# Reading the slope of a stress-thickness curve

The curvature of a wafer gives the force in a growing film. The slope of that force against thickness contains the stress of the layer being added and the stress changes in the layers below it. This guide derives both parts and then separates them for amorphous Ge evaporated at room temperature. At each **Predict** mark, write down your answer before reading on.

## 1. Premises and conventions

- The film is uniform in its plane and carries an equal biaxial stress $\sigma$. Tension is positive.
- The coordinate $z$ labels layers by the thickness deposited beneath them, with $z=0$ at the wafer and $z=h(t)$ at the growing surface. A layer keeps its label.
- During growth $h(t)$ is continuously differentiable and $\dot h>0$.
- On the region $0\le z\le h(t)$, $\sigma(z,t)$ and $\partial\sigma/\partial t$ are continuous up to the boundary. The value $\sigma(h,t)$ is the limit taken from inside the film.
- The wafer has thickness $h_s$ and biaxial modulus $M_s$. It is elastic, free to bend, and takes a small spherical curvature $\kappa$, positive when the film side is concave.
- Curvature is counted from the bare wafer, and the film force is the sole source of its change. The temperature is uniform and constant.
- The film is thin: results are taken in the limit $h/h_s\to0$.

The force per unit width in the film, also called the stress-thickness product, is

$$f(t)=\int_0^{h(t)}\sigma(z,t)\,dz .$$

## 2. From curvature to film force

Let $\zeta$ run from the wafer midplane towards the film. The in-plane strain of the bent wafer is $\varepsilon_0-\kappa\zeta$, so its stress is $M_s(\varepsilon_0-\kappa\zeta)$.

**Predict:** which two balances fix $\varepsilon_0$ and $\kappa$?

No external force or moment acts on the edges, so the total force and the total moment both vanish. The force balance is

$$\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa\zeta)\,d\zeta+f=0
\quad\Rightarrow\quad \varepsilon_0=-\frac{f}{M_sh_s}.$$

In the thin-film limit the film force acts at $\zeta=h_s/2$. The moment balance about the midplane is then

$$\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa\zeta)\,\zeta\,d\zeta+\frac{fh_s}{2}
=-\frac{M_s\kappa h_s^3}{12}+\frac{fh_s}{2}=0 .$$

Solving for the force gives Stoney's relation,

$$f=\frac{M_sh_s^2}{6}\,\kappa .$$

A tensile film has $f>0$ and makes its own side concave. Since the prefactor is constant, the rate of curvature gives the rate of force:

$$\dot f=\frac{M_sh_s^2}{6}\,\dot\kappa .$$

## 3. Two ways to change the force

**Predict:** in a short time $\Delta t$, what changes the integral $f$?

A new strip is added at the top, and the stress in the old film may change. Splitting the later integral at the old surface $h(t)$ separates the two:

$$f(t+\Delta t)-f(t)=\int_0^{h(t)}\big[\sigma(z,t+\Delta t)-\sigma(z,t)\big]dz+\int_{h(t)}^{h(t+\Delta t)}\sigma(z,t+\Delta t)\,dz .$$

Divide by $\Delta t$ and take each term in turn.

**Old film.** By the mean value theorem, the bracket divided by $\Delta t$ equals $\partial\sigma/\partial t$ at some time between $t$ and $t+\Delta t$. The derivative is continuous on a closed, bounded region, hence uniformly continuous there. The quotient therefore converges uniformly in $z$, and the limit may be taken inside the integral:

$$\frac1{\Delta t}\int_0^{h(t)}\big[\sigma(z,t+\Delta t)-\sigma(z,t)\big]dz\;\to\;\int_0^{h(t)}\frac{\partial\sigma}{\partial t}\,dz .$$

**New strip.** By the mean value theorem for integrals, the second integral equals $\sigma(z^*,t+\Delta t)\,[h(t+\Delta t)-h(t)]$, with $z^*$ inside the strip. As $\Delta t\to0$, $z^*$ tends to $h(t)$, and the quotient tends to $\sigma(h,t)\,\dot h$.

The same split applied between $t-\Delta t$ and $t$ gives the same limit, so the derivative exists:

$$\dot f=\sigma(h,t)\,\dot h+\int_0^{h(t)}\frac{\partial\sigma}{\partial t}\,dz .$$

**Predict:** how does this rate become a slope against thickness?

Because $\dot h>0$, thickness increases strictly with time, and $f$ can be written as a function of $h$ along this growth run. The chain rule gives $df/dh=\dot f/\dot h$, hence

$$\boxed{\;\frac{df}{dh}=\sigma(h,t)+B(t),\qquad B(t)=\frac1{\dot h}\int_0^{h(t)}\frac{\partial\sigma}{\partial t}\,dz\;}$$

The slope $df/dh$ is the instantaneous stress read from the curve. The quantity $\sigma(h,t)$ is the stress of the newly added material. The term $B$ is the contribution of the buried film.

## 4. When is the slope the stress of the new layer?

**Predict:** must every buried layer keep its stress for the slope to equal $\sigma(h,t)$?

The boxed result gives the condition: the slope equals $\sigma(h,t)$ if and only if $B=0$, that is, if and only if the integral of $\partial\sigma/\partial t$ over the film vanishes. A frozen film meets this condition, but so does a film whose changes cancel. Suppose that at some instant

$$\frac{\partial\sigma}{\partial t}=g\left(\frac{2z}{h}-1\right),\qquad g\ne0 .$$

The lower half and the upper half then change in opposite senses, and

$$\int_0^h g\left(\frac{2z}{h}-1\right)dz=g(h-h)=0 .$$

The slope equals $\sigma(h,t)$ at that instant although the buried stresses are changing. If $\partial\sigma/\partial t$ has one sign throughout the film, no cancellation is possible. By continuity, $B=0$ then requires $\partial\sigma/\partial t=0$ in every layer.

The mean stress $f/h$ is a third quantity. Differentiating $f=h\,(f/h)$ gives

$$\frac{df}{dh}=\frac fh+h\,\frac{d}{dh}\!\left(\frac fh\right),$$

so slope and mean coincide where the mean does not vary with thickness.

## 5. A film that ages while it grows

Take a model film deposited at constant rate $r$ from $t=0$, so that $h=rt$. The layer at $z$ arrives at time $z/r$ with stress $\sigma_0$ and relaxes towards $\sigma_\infty$ with time constant $\tau$:

$$\sigma(z,t)=\sigma_\infty+(\sigma_0-\sigma_\infty)\,e^{-(t-z/r)/\tau}.$$

**Predict:** every new layer arrives with the same stress $\sigma_0$. Is the stress-thickness curve a straight line of slope $\sigma_0$?

Set $t=h/r$ and $\ell=r\tau$. The exponent becomes $-(h-z)/\ell$, and integration gives

$$f=\sigma_\infty h+(\sigma_0-\sigma_\infty)\,\ell\left(1-e^{-h/\ell}\right).$$

Differentiating with respect to $h$ at fixed $r$ gives

$$\frac{df}{dh}=\sigma_\infty+(\sigma_0-\sigma_\infty)e^{-h/\ell}.$$

For $\sigma_0\ne\sigma_\infty$ the curve bends. Its slope starts at $\sigma_0$ and tends to $\sigma_\infty$ as $h/\ell\to\infty$, while the surface stress stays at $\sigma_0$. The buried term accounts for the difference:

$$B=-\frac{\sigma_0-\sigma_\infty}{r\tau}\int_0^h e^{-(h-z)/\ell}\,dz=-(\sigma_0-\sigma_\infty)\left(1-e^{-h/\ell}\right).$$

Adding $\sigma_0$ to $B$ reproduces the slope.

How far do the slope and the mean stress depart from the stress of the new layer as the film thickens? The plot shows all three against $h/\ell$ at fixed $r$ and $\tau$, each measured from $\sigma_\infty$ in units of $\sigma_0-\sigma_\infty$ for $\sigma_0\ne\sigma_\infty$. The new layer stays at 1 while the slope falls towards 0, and the mean falls more slowly and lies between them.

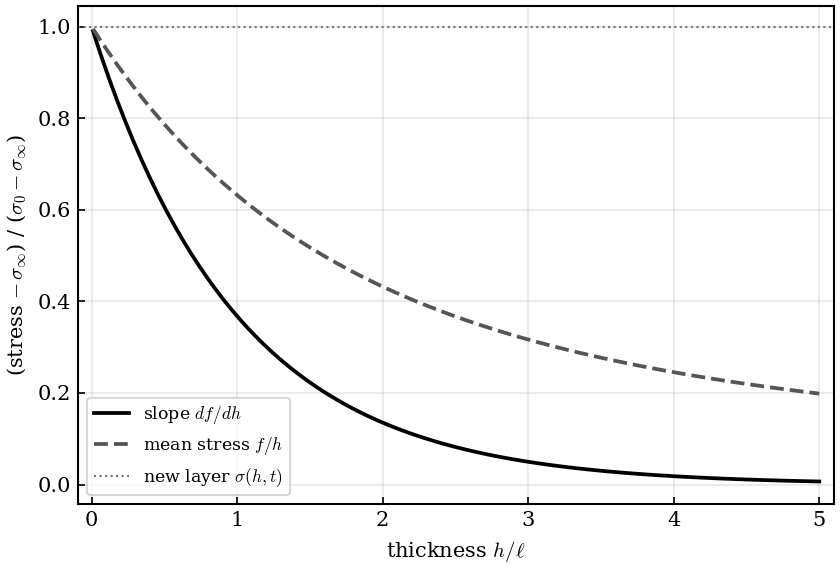

**Predict:** at a fixed thickness, what does faster deposition do?

It lengthens $\ell=r\tau$, so the film has had less time to age. As $r\to\infty$ the slope tends to $\sigma_0$, and as $r\to0$ it tends to $\sigma_\infty$. In this model the slope at a given thickness depends on the rate although the arrival stress does not.

## 6. Separating the two terms by stopping growth

One slope cannot give two unknowns. Close the shutter at time $t_s$, so that $\dot h$ drops from its growth value to zero.

**Predict:** which term of $\dot f$ survives?

The new-strip term vanishes, and the buried term remains. With superscripts $-$ and $+$ for the values just before and just after closing,

$$\dot f^-=\sigma(h,t_s)\,\dot h+\int_0^h\left.\frac{\partial\sigma}{\partial t}\right|^-dz,\qquad
\dot f^+=\int_0^h\left.\frac{\partial\sigma}{\partial t}\right|^+dz .$$

A further premise is needed: the internal relaxation rate of the film does not jump when the shutter closes. There is also an elastic part, because the bending wafer strains the buried film. At the wafer face $\zeta=h_s/2$ the strain is

$$\varepsilon_0-\frac{\kappa h_s}{2}=-\frac{f}{M_sh_s}-\frac{3f}{M_sh_s}=-\frac{4f}{M_sh_s}.$$

A bonded elastic film of biaxial modulus $M_f$ follows this strain. Its contribution to the integrated stress rate is $-4(M_f/M_s)(h/h_s)\,\dot f$, which jumps with $\dot f$ but vanishes relative to $\dot f$ as $h/h_s\to0$. In that limit the two buried integrals are equal. Subtraction gives

$$\sigma(h,t_s)=\frac{\dot f^--\dot f^+}{\dot h}
=\frac{M_sh_s^2}{6\,\dot h}\left(\dot\kappa^--\dot\kappa^+\right),$$

and the buried contribution during growth is

$$B=\frac{\dot f^+}{\dot h}=\frac{M_sh_s^2}{6\,\dot h}\,\dot\kappa^+ .$$

Here $\dot h$ is the deposition rate just before closing.

## 7. Numerical illustration: amorphous Ge at room temperature

Amorphous Ge is evaporated onto a crystalline Ge (001) wafer. The data of the exercise are:

| Quantity | Value |
|---|---|
| Wafer thickness $h_s$ | 0.2 mm |
| Film thickness $h$ at closing | 100 nm |
| Deposition rate $\dot h$ before closing | 0.1 nm/s |
| Curvature $\kappa$ at closing | 0.018 m⁻¹ |
| Curvature rate $\dot\kappa^-$ | 1.6 × 10⁻⁵ m⁻¹ s⁻¹ |
| Curvature rate $\dot\kappa^+$ | -5 × 10⁻⁶ m⁻¹ s⁻¹ |

**Wafer modulus.** The compiled elastic constants of diamond-structure Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (M. Råsander 2015, temperature not stated). They are applied here to the wafer at room temperature. Under an equal biaxial strain $\varepsilon$ in the (001) plane, the free surface requires

$$2C_{12}\varepsilon+C_{11}\varepsilon_\perp=0,\qquad \varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\varepsilon .$$

The in-plane stress is $(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_\perp$, so

$$M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

This gives $M_s=$ 141 GPa. The formula for the film stress contains no modulus of amorphous Ge.

**Thin-film ratios.** If the stress has one sign throughout the film, the line of action of the film force lies within the film, so its lever arm exceeds $h_s/2$ by at most the fraction $2h/h_s=$ 0.00100. For an assumed modulus ratio $M_f/M_s=$ 1, the elastic feedback factor $4(M_f/M_s)(h/h_s)$ is 0.00200. Both are set to zero in the limit used.

**Predict:** the wafer flattens after the shutter closes, since $\dot\kappa^+<0$. Does the stress of the new layer lie above or below the slope?

The buried term is negative, so the new layer carries more tension than the slope shows. The formulas give:

| Quantity | Formula | Stress (MPa) |
|---|---|---|
| Slope during growth | $M_sh_s^2\dot\kappa^-/(6\dot h)$ | 151 |
| Buried contribution $B$ | $M_sh_s^2\dot\kappa^+/(6\dot h)$ | −47.1 |
| New layer $\sigma(h,t_s)$ | slope $-\,B$ | 198 |
| Mean stress $f/h$ | $M_sh_s^2\kappa/(6h)$ | 170 |

The mean lies between the slope and the new-layer stress. Taking the slope as the stress of the new layer would understate its tension by 47.1 MPa. For these readings, the newly added amorphous Ge has a tensile stress of **198 MPa**.